# Skyrmion profile, tail and repulsion in a chiral magnetic plate

## 1. Premises and conventions

A plate of thickness $t$ lies in the $xy$ plane. Its magnetisation is $M_s\mathbf m$ with $|\mathbf m|=1$, and $\mathbf m$ does not vary through the thickness. A field $H\ge 0$ acts along $+z$. The energy relative to the uniform state $\mathbf m=\hat{\mathbf z}$ is taken as

$$
E=t\int\left[A(\nabla\mathbf m)^2+D\,\mathbf m\cdot(\nabla\times\mathbf m)+K(1-m_z^2)+\mu_0M_sH(1-m_z)\right]d^2r .
$$

Here $(\nabla\mathbf m)^2$ is the sum of the squares of all derivatives $\partial_i m_j$. The four terms are:

- exchange, with stiffness $A>0$;
- the Dzyaloshinskii–Moriya interaction of bulk type, with $D>0$;
- uniaxial anisotropy, with $K\ge 0$ and the easy axis along $z$;
- the Zeeman energy.

$K$ and $H$ are not both zero. The magnetostatic energy of the texture is left out of the model.

A skyrmion is a localised texture whose centre points along $-z$ and whose surroundings point along $+z$. Polar coordinates $(r,\varphi)$ are centred on it, and $\theta(r)$ is the angle between $\mathbf m$ and $+z$. A prime on $\theta$ or $\chi$ means $d/dr$.

## 2. From the texture to a radial energy

The axially symmetric form is

$$
\mathbf m=\sin\theta\,(\cos\chi\,\hat{\mathbf r}+\sin\chi\,\hat{\boldsymbol\varphi})+\cos\theta\,\hat{\mathbf z},
$$

with a constant angle $\chi$ for the moment.

**Exchange.** The radial derivative turns $\mathbf m$ at the rate $\theta'$. The derivative $(1/r)\partial_\varphi$ rotates the in-plane part, whose length is $\sin\theta$. The two contributions add as squares:

$$
(\nabla\mathbf m)^2=\theta'^2+\frac{\sin^2\theta}{r^2}.
$$

**Chiral term.** In polar coordinates the curl has two non-zero components:

$$
(\nabla\times\mathbf m)_\varphi=-\partial_r m_z=\theta'\sin\theta,
$$

$$
(\nabla\times\mathbf m)_z=\frac1r\,\partial_r(r m_\varphi)=\sin\chi\left(\theta'\cos\theta+\frac{\sin\theta}{r}\right).
$$

Multiplying by $m_\varphi=\sin\theta\sin\chi$ and $m_z=\cos\theta$ and adding gives

$$
\mathbf m\cdot(\nabla\times\mathbf m)=\sin\chi\left(\theta'+\frac{\sin\theta\cos\theta}{r}\right).
$$

**Choice of $\chi$.** The energy depends on $\chi$ through $\sin\chi$, so it is stationary at $\chi=\pm\pi/2$. Take $\chi=\pi/2$, for which $\mathbf m$ turns in the plane perpendicular to $\hat{\mathbf r}$.

This choice is the minimum with respect to $\chi$, as a scaling argument shows. Stretch a stationary profile by a factor $\lambda$. Its exchange energy $E_A$ stays the same, its chiral energy $E_D$ grows as $\lambda$, and its anisotropy and Zeeman energy $E_P$ grows as $\lambda^2$. Stationarity at $\lambda=1$ requires $E_D+2E_P=0$. Since $E_P>0$, the chiral energy is negative at $\chi=\pi/2$, and any other $\chi$ multiplies it by a smaller factor $\sin\chi$.

The radial energy is therefore $E=2\pi t\int_0^\infty w\,dr$ with

$$
w=r\left[A\left(\theta'^2+\frac{\sin^2\theta}{r^2}\right)+D\left(\theta'+\frac{\sin\theta\cos\theta}{r}\right)+K\sin^2\theta+\mu_0M_sH(1-\cos\theta)\right].
$$

## 3. The Bogdanov–Hubert equation

A stationary profile obeys the Euler–Lagrange equation

$$
\frac{d}{dr}\frac{\partial w}{\partial\theta'}=\frac{\partial w}{\partial\theta}.
$$

The left side is

$$
\frac{d}{dr}\left(2Ar\theta'+Dr\right)=A(2r\theta''+2\theta')+D .
$$

The right side is

$$
A\,\frac{2\sin\theta\cos\theta}{r}+D(1-2\sin^2\theta)+2Kr\sin\theta\cos\theta+\mu_0M_sHr\sin\theta ,
$$

where $\cos^2\theta-\sin^2\theta=1-2\sin^2\theta$ was used. The constant $D$ cancels between the two sides. Collecting terms and dividing by $2r$ gives

$$
A\left(\theta''+\frac{\theta'}{r}-\frac{\sin\theta\cos\theta}{r^2}\right)+\frac{D\sin^2\theta}{r}-K\sin\theta\cos\theta-\frac{\mu_0M_sH}{2}\sin\theta=0 .
$$

The boundary conditions are $\theta(0)=\pi$ and $\theta(\infty)=0$. Near the centre, $\pi-\theta$ obeys a linear equation with leading solutions $r$ and $1/r$. The condition at $r=0$ excludes $1/r$, which leaves $\theta\approx\pi-ar$. The slope $a$ is then set by the condition at infinity. The derivation below assumes that such a solution exists, with $0<\theta<\pi$ for $r>0$.

**Stationarity against all variations.** The interaction calculation needs more than stationarity within the radial family. Let $\chi$ depend on $r$. The energy density then gains the terms

$$
A\chi'^2\sin^2\theta+D\chi'\cos\chi\,\sin\theta\cos\theta .
$$

Around $\chi=\pi/2$ both are of second order in the change of $\chi$, and so is the change of $\sin\chi$. The first variation with respect to $\chi(r)$ therefore vanishes, as does that with respect to $\theta(r)$.

The energy does not change when positions and magnetisation are rotated together about $z$. In the local frame of an axial texture, both components of the torque can thus depend on $r$ alone. The radial variations just tested show that both components are zero. The skyrmion is stationary against every small variation of $\mathbf m$ that is confined to a finite region.

## 4. The tail

Far from the centre $\theta$ is small. Use $\sin\theta\cos\theta\approx\theta$ and $\sin\theta\approx\theta$, and keep the first order. The chiral term $D\sin^2\theta/r$ is of second order and drops out:

$$
\theta''+\frac{\theta'}{r}-\frac{\theta}{r^2}-\frac{\theta}{\ell^2}=0,
\qquad
\ell=\sqrt{\frac{A}{K+\mu_0M_sH/2}} .
$$

This is the modified Bessel equation of order one in the variable $r/\ell$. Its solutions are $I_1(r/\ell)$, which grows, and $K_1(r/\ell)$, which decays. The condition $\theta(\infty)=0$ selects

$$
\theta(r)\to C\,K_1(r/\ell).
$$

So $D$ does not enter the decay length. It enters the amplitude $C$, which the full nonlinear profile determines.

**The amplitude from the core.** Move every nonlinear part of the radial equation to one side:

$$
\theta''+\frac{\theta'}{r}-\frac{\theta}{r^2}-\frac{\theta}{\ell^2}=-S,
$$

$$
S=\left(\frac1{r^2}+\frac KA\right)(\theta-\sin\theta\cos\theta)+\frac{D\sin^2\theta}{Ar}+\frac{\mu_0M_sH}{A}\,\frac{\theta-\sin\theta}{2}.
$$

Multiply by $rI_1(r/\ell)$ and integrate over $r$. Since $I_1(r/\ell)$ solves the linear equation, two integrations by parts leave the boundary expression

$$
\left[r\left(I_1\,\theta'-\theta\,\frac{dI_1}{dr}\right)\right]_0^\infty=-\int_0^\infty rI_1(r/\ell)\,S\,dr .
$$

The lower limit contributes zero. At the upper limit $\theta=CK_1$. The Wronskian $I_1(s)K_1'(s)-I_1'(s)K_1(s)=-1/s$, with primes here meaning $d/ds$, turns the expression into $-C$. Hence

$$
C=\int_0^\infty rI_1(r/\ell)\,S\,dr .
$$

For $0<\theta<\pi$ each term of $S$ is non-negative, and $\theta-\sin\theta\cos\theta$ is positive. It follows that $C>0$.

## 5. Two skyrmions: reduction to a line integral

Place two identical skyrmions at $x=-d/2$ and $x=+d/2$ on the $x$ axis, with $d\gg\ell$. Call their separate textures $\mathbf m_1$ and $\mathbf m_2$, and the in-plane parts of their tails

$$
\mathbf u_i=C\,K_1(r_i/\ell)\,\hat{\boldsymbol\varphi}_i ,
$$

where $r_i$ and $\hat{\boldsymbol\varphi}_i$ refer to centre $i$. The pair state is a superposition: in the left half-plane $\mathbf m_1$ is changed by the small tail $\mathbf u_2$, and in the right half-plane $\mathbf m_2$ is changed by $\mathbf u_1$. The length of $\mathbf m$ is kept at 1. The interaction energy $U(d)$ is the energy of this state, with its centres held fixed, minus the energy of two isolated skyrmions.

**Which terms count.** Apart from powers of distance, each tail falls as $e^{-r_i/\ell}$. On the midline near the axis both tails are of order $e^{-d/2\ell}$, so their product is of order $e^{-d/\ell}$. This is the order to keep. In the left half-plane, $r_2\ge r_1$ and $r_1+r_2\ge d$. Sort the energy there by powers of $\mathbf u_2$:

1. Terms without $\mathbf u_2$ are the energy of $\mathbf m_1$ in that half.
2. Terms linear in $\mathbf u_2$ are the first variation of the energy at $\mathbf m_1$. Because $\mathbf m_1$ is stationary, the area integral vanishes and a midline term remains.
3. Terms with two or more factors $\mathbf u_2$ and none of $\mathbf u_1$ belong to the energy of $\mathbf m_2$ in that half.
4. Terms with at least two factors $\mathbf u_2$ and one of $\mathbf u_1$ are at most of order $e^{-(r_1+2r_2)/\ell}\le (e^{-d/2\ell})^3$. They are dropped.

**The midline terms.** The exchange part of the first variation leaves

$$
2At\int_{-\infty}^{\infty}\mathbf u_2\cdot\partial_x\mathbf u_1\,dy .
$$

For the chiral part, with $\delta\mathbf m$ the small change,

$$
\delta\left[\mathbf m\cdot(\nabla\times\mathbf m)\right]=2(\nabla\times\mathbf m)\cdot\delta\mathbf m+\nabla\cdot(\delta\mathbf m\times\mathbf m).
$$

The divergence leaves $Dt\int\hat{\mathbf x}\cdot(\mathbf u_2\times\mathbf m_1)\,dy$. To the order kept, $\mathbf m_1=\hat{\mathbf z}+\mathbf u_1$ on the midline. The product $\mathbf u_2\times\mathbf u_1$ points along $z$ and has no $x$ component, so the term equals $Dt\int u_{2y}\,dy$. This is the linear chiral energy of $\mathbf m_2$ alone in the left half-plane. It belongs to the isolated skyrmion and not to the interaction.

The right half-plane gives the same with the labels exchanged and the outward normal reversed. Adding both halves,

$$
U=2At\int_{-\infty}^{\infty}\left(\mathbf u_2\cdot\partial_x\mathbf u_1-\mathbf u_1\cdot\partial_x\mathbf u_2\right)_{x=0}dy .
$$

## 6. Evaluating the line integral

Let $g_i=K_0(r_i/\ell)$. Since $dK_0(s)/ds=-K_1(s)$ and $\hat{\boldsymbol\varphi}=\hat{\mathbf z}\times\hat{\mathbf r}$,

$$
\mathbf u_i=-\ell C\,\hat{\mathbf z}\times\nabla g_i .
$$

**Scalar version.** The function $g_i$ obeys

$$
\left(\nabla^2-\frac1{\ell^2}\right)g_i=-2\pi\,\delta(\mathbf r-\mathbf R_i),
$$

with $\mathbf R_i$ the position of centre $i$. Green's theorem in the left half-plane, which contains $\mathbf R_1$ and not $\mathbf R_2$, gives

$$
W\equiv\int_{-\infty}^{\infty}(g_2\,\partial_xg_1-g_1\,\partial_xg_2)_{x=0}\,dy=-2\pi K_0\left(\frac{|\mathbf R_1-\mathbf R_2|}{\ell}\right).
$$

**Vector version.** A quarter turn preserves scalar products, so products of $\mathbf u_1$ and $\mathbf u_2$ become $C^2\ell^2$ times products of $\nabla g_1$ and $\nabla g_2$. Each $g_i$ depends on $\mathbf r-\mathbf R_i$, so $\nabla g_i=-\nabla_{\mathbf R_i}g_i$. The two minus signs cancel, and the derivatives can be taken outside the integral:

$$
\int_{-\infty}^{\infty}(\mathbf u_2\cdot\partial_x\mathbf u_1-\mathbf u_1\cdot\partial_x\mathbf u_2)_{x=0}\,dy=C^2\ell^2\,\nabla_{\mathbf R_1}\cdot\nabla_{\mathbf R_2}W .
$$

$W$ depends on $\mathbf R_1-\mathbf R_2$, so $\nabla_{\mathbf R_1}\cdot\nabla_{\mathbf R_2}=-\nabla^2_{\mathbf R_1}$. Away from the origin, $\nabla^2K_0(r/\ell)=K_0(r/\ell)/\ell^2$. The right side becomes

$$
C^2\ell^2\,(-2\pi)\left(-\frac{1}{\ell^2}\right)K_0(d/\ell)=2\pi C^2K_0(d/\ell).
$$

**Result.**

$$
\boxed{\,U(d)=4\pi A\,t\,C^2K_0(d/\ell)\,}
$$

The energy is positive and falls with distance, so the skyrmions repel. The force along the line of centres is

$$
F=-\frac{dU}{dd}=\frac{4\pi A\,t\,C^2}{\ell}\,K_1(d/\ell)>0 .
$$

The sign can be traced to the tails. Between the two centres $\hat{\boldsymbol\varphi}_1$ points along $+y$ and $\hat{\boldsymbol\varphi}_2$ along $-y$. The in-plane tilts oppose each other there. The scalar integral $W$, which describes fields of equal sign, is negative.

## 7. Numerical illustration: a model chiral magnetic plate

Consider a model plate with thickness $t=$ 50 nm, in a field $\mu_0H=$ 0.06 T at a temperature of 20 K. The material parameters are assumed: $A=$ 5 × 10⁻¹³ J/m, $K=$ 500 J/m³ and $M_s=$ 10⁵ A/m.

One point of the tail is also assumed: a tilt of $\theta_p=$ 0.04 rad at $r_p=$ 50 nm. It takes the place of a numerical solution of the radial equation, so no separate value of $D$ is needed.

**Decay length.** The stiffness against tilting is

$$
K+\frac{\mu_0M_sH}{2}=3500\ \mathrm{J/m^3},
$$

which gives $\ell=$ 12.0 nm.

**Amplitude.** The tail formula gives

$$
C=\frac{\theta_p}{K_1(r_p/\ell)}=3.95.
$$

**Repulsion.** The prefactor is $4\pi AtC^2=$ 30.6 eV, and the thermal energy is $k_BT=$ 1.72 meV. The interaction energy at three centre distances is:

| $d$ (nm) | $U$ (meV) | $U/k_BT$ |
|---|---|---|
| 80 | 18.0 | 10.5 |
| 100 | 3.04 | 1.76 |
| 120 | 0.521 | 0.303 |

At $d=$ 100 nm the repulsive force is 4.31 × 10⁻¹⁴ N.

**Spacing.** Setting $U(d)=k_BT$ and solving for the distance gives $d=$ 106 nm, or 8.90 decay lengths. In this model plate, the repulsion energy is above $k_BT$ at $d=$ 80 nm and 100 nm and below it at 120 nm.

The plot below shows $U(d)$ on a logarithmic energy scale for the same plate, with $\mu_0H=$ 0.06 T, $T=$ 20 K and the assumed tail point held fixed. The curve is nearly straight, as expected from the almost exponential decay of $K_0(d/\ell)$, and it crosses the thermal energy at $d=$ 106 nm.

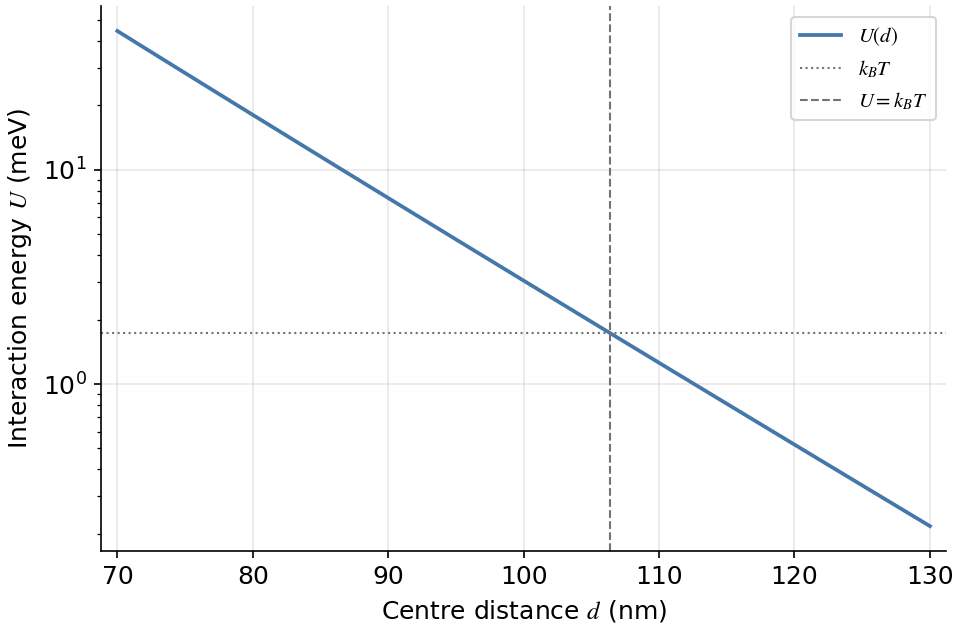

